Lecturer: An indium tin oxide film of thickness d = 150 nm covers an insulating glass coupon that has been broken to an irregular outline. Four contacts sit on the edge, numbered 1, 2, 3, 4 counterclockwise as seen from above. The z axis points up, and a uniform magnetic field has the component B along it. When a current I enters at contact i and leaves at contact j, while contacts k and l draw none, we define

R_ij,kl = (V_k − V_l)/I.

The readings, made up for this exercise, are taken at I = 10.0 mA, and the field strength is B₀ = 0.500 T:

Current 1 → 2, B = 0: V₄ − V₃ = 45.000 mV
Current 2 → 3, B = 0: V₁ − V₄ = 60.000 mV
Current 1 → 3, B = 0: V₂ − V₄ = 15.000 mV
Current 1 → 3, B = +B₀: V₂ − V₄ = 14.580 mV
Current 1 → 3, B = −B₀: V₂ − V₄ = 15.420 mV

Find (a) the Hall coefficient, (b) the sheet resistance and resistivity, and (c) the sign, density and mobility of the carriers, assuming one kind of carrier with one field-independent relaxation time. Then (d) predict the last three readings for a circular coupon of the same film with contacts 1 to 4 at the polar angles 0, π/3, π and 3π/2.

Student: The data look incomplete. You have given neither the outline nor the positions of the contacts. How can I get a Hall coefficient without knowing where the current flows?

Lecturer: We shall prove that the geometry drops out, under these premises. The film is homogeneous, isotropic in its plane and of uniform thickness. It is simply connected, bounded by one closed curve that does not cross itself. The contacts are points on that curve. The current is steady, lies in the plane and is uniform through the thickness, and its own magnetic field is left out. The local law is linear,

E = ρJ + R_H B ẑ × J,

where the resistivity ρ > 0 and the Hall coefficient R_H may depend on the strength of B but not on its sign. Introduce the sheet current K = Jd, the sheet resistance R_s = ρ/d and the abbreviation r = R_H B/d. Then

E_x = R_s K_x − r K_y,  E_y = R_s K_y + r K_x.  (1)

Both R_s and r are in ohms, and K is in amperes per metre.

Student: Equation (1) mixes the components. The Lorentz force will push the current sideways, so the pattern must change with the field, and differently for each outline.

Lecturer: Let us solve for the pattern. Charge conservation gives ∇·K = 0. In a simply connected region we can therefore write K in terms of a single-valued stream function ψ:

K_x = ∂ψ/∂y,  K_y = −∂ψ/∂x.

Then ẑ × K = (−K_y, K_x) = ∇ψ, and (1) becomes

E = R_s K + r∇ψ.  (2)

A steady electric field has no curl. Because r is the same everywhere in the film, the last term of (2) is a gradient and has no curl either. What remains is R_s(∂K_y/∂x − ∂K_x/∂y) = 0, or

∇²ψ = 0.  (3)

The magnetic field has disappeared from the equation.

Student: Then it has moved into the boundary condition.

Lecturer: Along any path, dψ = K_x dy − K_y dx, which is the current crossing the path from left to right. Walk counterclockwise round the edge, with the film on your left, while current flows from 1 to 3. No current crosses the free edge or the voltage contacts, so ψ stays constant there. It falls by I as you pass contact 1, where current enters, and rises by I as you pass contact 3. Choosing the additive constant, we have

ψ = 0 on the arc from 1 through 2 to 3,
ψ = I on the arc from 3 through 4 to 1.  (4)

There is no B here either. We regard a point contact as the limit of a short stretch of edge across which ψ passes from one value to the other, so ψ stays bounded. By the uniqueness theorem for the Dirichlet problem, a bounded harmonic function is fixed by boundary values that have finitely many jumps. Hence u = ψ/I depends on the outline and the current contacts alone. At fixed I, the current pattern is the same with and without the field.

Student: So where has the Lorentz force gone?

Lecturer: It is balanced by the transverse electric field r∇ψ in (2). The current lines stay put while E turns away from them by the Hall angle θ_H, with tan θ_H = r/R_s.

Now find the potential. By (3), K has no curl, so K = −I∇f, where the dimensionless function f is again fixed by the geometry, up to a constant. With E = −∇V, equation (2) integrates to

V = I(R_s f − r u) + constant.  (5)

By (4), u = 0 at contact 2 and u = 1 at contact 4. Write g = f₂ − f₄ for the difference of f between those contacts. Then

R_13,24(B) = g R_s + R_H B/d.  (6)

The outline and all four positions enter through the single number g. If ρ does not depend on the field, subtracting the zero-field value gives van der Pauw's Hall theorem:

ΔR_13,24 = R_13,24(B) − R_13,24(0) = R_H B/d.  (7)

The sign belongs to our conventions. Numbering the contacts clockwise, or exchanging the voltage leads, reverses it.

Student: I still distrust that. If I slide contact 2 almost up to contact 1, the voltage must change enormously.

Lecturer: The term g R_s changes. The Hall term counts the current that crosses a path from 2 to 4, and any such path is crossed by the whole of I as long as the two contacts lie on different arcs. If you slide contact 2 past contact 1, both voltage contacts lie on the same arc, u is equal at the two, and the Hall term is zero. That is why the theorem needs the crossed arrangement.

Student: And where did you need the contacts to be points?

Lecturer: In (4). An extended, perfectly conducting pad makes the tangential electric field vanish along its length. By (1) this means R_s K_t + r K_n = 0, with t the counterclockwise tangent and n the outward normal. That condition contains r/R_s, whereas (4) is free of the field.

Student: You also slipped in a field-independent ρ to reach (7). With magnetoresistance, g R_s changes too, and the shape comes back.

Lecturer: It does come back in (7), as an extra term g[R_s(B) − R_s(0)]. But R_s is even in B and r is odd, so (6) gives

R_H = d [R_13,24(+B₀) − R_13,24(−B₀)]/(2B₀),  (8)

with or without magnetoresistance. Use that for part (a).

Student: Dividing the three crossed readings by I gives

R_13,24(0) = 1.5000 Ω,
R_13,24(+B₀) = 1.4580 Ω,
R_13,24(−B₀) = 1.5420 Ω.

Half the difference of the last two is r = −0.0420 Ω at +B₀. Therefore

R_H = (−0.0420 Ω)(1.50 × 10⁻⁷ m)/(0.500 T) = −1.26 × 10⁻⁸ m³/C.

The units work because 1 T = 1 V·s/m², so Ω·m/T = m³/(A·s). But the mean of the two field readings equals the zero-field reading, so (7) would have given the same answer. Was the reversal needed?

Lecturer: That equality, with g ≠ 0, is what tells you that R_s(B₀) = R_s(0) for these readings. The offset is 35.7 times the magnitude of the Hall term. Suppose instead that R_s rose in the field by an assumed 0.20 %. The one-sided change would be −0.0390 Ω, too small in magnitude by 7.1 %, while (8) would be unaffected.

Student: For part (b) I need R_s, and (6) contains it multiplied by the unknown g. Surely the shape matters now.

Lecturer: The first two readings remove it. By the Riemann mapping theorem, extended to the edge by Carathéodory's theorem, the coupon can be mapped conformally onto the upper half-plane with the contacts at x₁ < x₂ < x₃ < x₄ on the real axis. Such a map preserves Laplace's equation, the boundary values (4) and the relation between u and f, so it preserves our resistances. In the half-plane, for current from 1 to 3,

u = 1 + (θ₁ − θ₃)/π,  f = (1/π) ln(s₃/s₁),

where s_i is the distance from contact i and θ_i is the polar angle about it, between 0 and π. On the axis, u is 0 between x₁ and x₃ and 1 outside, as (4) requires. The current −I∇f spreads radially from contact 1 with magnitude I/(πs₁) and converges likewise on contact 3. With s_ij the distance between contacts i and j in the half-plane,

g = (1/π) ln[s₂₃s₁₄/(s₁₂s₃₄)].  (9)

For current from 1 to 2, f is (1/π) ln(s₂/s₁), and for current from 2 to 3 it is (1/π) ln(s₃/s₂). In both cases the voltage contacts share an arc, so (5) gives

R_a ≡ R_12,43 = (R_s/π) ln[s₁₃s₂₄/(s₂₃s₁₄)],
R_b ≡ R_23,14 = (R_s/π) ln[s₁₃s₂₄/(s₁₂s₃₄)].  (10)

Distances along a line add: s₁₃ = s₁₂ + s₂₃, s₂₄ = s₂₃ + s₃₄ and s₁₄ = s₁₂ + s₂₃ + s₃₄. Multiplying out shows that s₂₃s₁₄ + s₁₂s₃₄ = s₁₃s₂₄, and so

exp(−πR_a/R_s) + exp(−πR_b/R_s) = 1.  (11)

The left side rises monotonically from 0 to 2 as R_s increases, so there is one root.

Student: The readings give R_a = 4.500 Ω and R_b = 6.000 Ω. Solving (11) numerically,

R_s = 23.63 Ω,
ρ = R_s d = (23.63 Ω)(1.50 × 10⁻⁵ cm) = 3.54 × 10⁻⁴ Ω·cm.

Can anything check that the zero-field crossed reading is just geometry?

Lecturer: Subtract the two lines of (10) and compare with (9). You get R_b − R_a = g R_s. The difference is 1.500 Ω, equal to your R_13,24(0), and the broken coupon has g = 0.0635.

For part (c), let the carriers have density n, charge q = ±e, effective mass m and relaxation time τ. In the steady state their drift velocity v obeys mv/τ = q(E + v × Bẑ). Substituting v = J/(nq) and solving for E gives

E = [m/(nq²τ)] J + [B/(nq)] ẑ × J.

Thus R_H = 1/(nq) and ρ = 1/(neμ), with the mobility μ = eτ/m. This ρ is independent of the field, as the readings require.

Student: R_H is negative, so the carriers of this model are electrons. With e = 1.602 × 10⁻¹⁹ C,

n = 1/(e|R_H|) = 4.95 × 10²⁶ m⁻³ = 4.95 × 10²⁰ cm⁻³,
μ = |R_H|/ρ = (1.26 × 10⁻⁸ m³/C)/(3.54 × 10⁻⁶ Ω·m) = 35.6 cm²/(V·s).

But if the thickness is wrong, aren't all of these wrong?

Lecturer: R_H and ρ scale with the thickness you insert, and n scales inversely. It cancels from the mobility, μ = |r|/(B₀R_s), and from the sheet density, nd = B₀/(e|r|) = 7.43 × 10¹⁵ cm⁻². It also cancels from the Hall angle, for which |tan θ_H| = μB₀ = 0.00178.

Student: That leaves the disc. Equation (9) uses distances in the half-plane, so don't I need the map explicitly?

Lecturer: Its form is enough. A disc in the plane of the complex variable ζ goes onto the half-plane under a map w = (αζ + β)/(γζ + δ), whose pole we put on the rim away from the contacts. For two contacts,

w_i − w_j = (αδ − βγ)(ζ_i − ζ_j)/[(γζ_i + δ)(γζ_j + δ)].

Each contact appears once above and once below the fraction bar in (9), so the extra factors cancel. You may use the chords of the disc itself.

Student: For radius a, the given angles make the chords s₁₂ = a, s₂₃ = √3 a and s₃₄ = s₁₄ = √2 a. The radius cancels, and g = (ln 3)/(2π) = 0.1748. The offset is g R_s = 4.131 Ω. Multiplying (6) by I, I predict

B = 0: V₂ − V₄ = 41.31 mV
B = +B₀: V₂ − V₄ = 40.89 mV
B = −B₀: V₂ − V₄ = 41.73 mV

Lecturer: The disc's zero-field voltage is 2.75 times that of the broken coupon. Yet on both coupons, switching on +B₀ changes V₂ − V₄ by the same I R_H B₀/d = −0.420 mV.

The plot below shows what happens if you slide contact 2 along the rim of the disc from contact 1 toward contact 3, with the other three contacts fixed and I = 10.0 mA. The zero-field voltage I g R_s passes through zero at the angle π/2 and grows in magnitude without bound near either current contact. The change on switching on +B₀, drawn magnified 100 times, stays at −0.420 mV throughout.

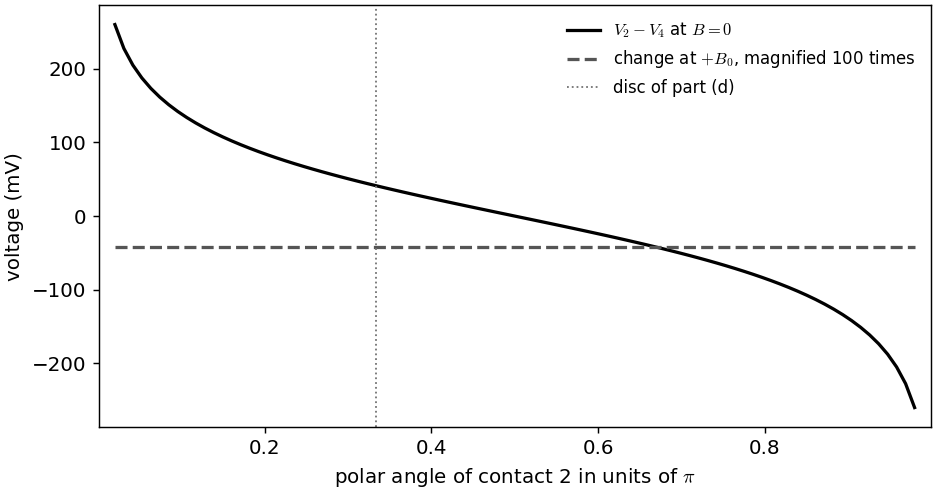

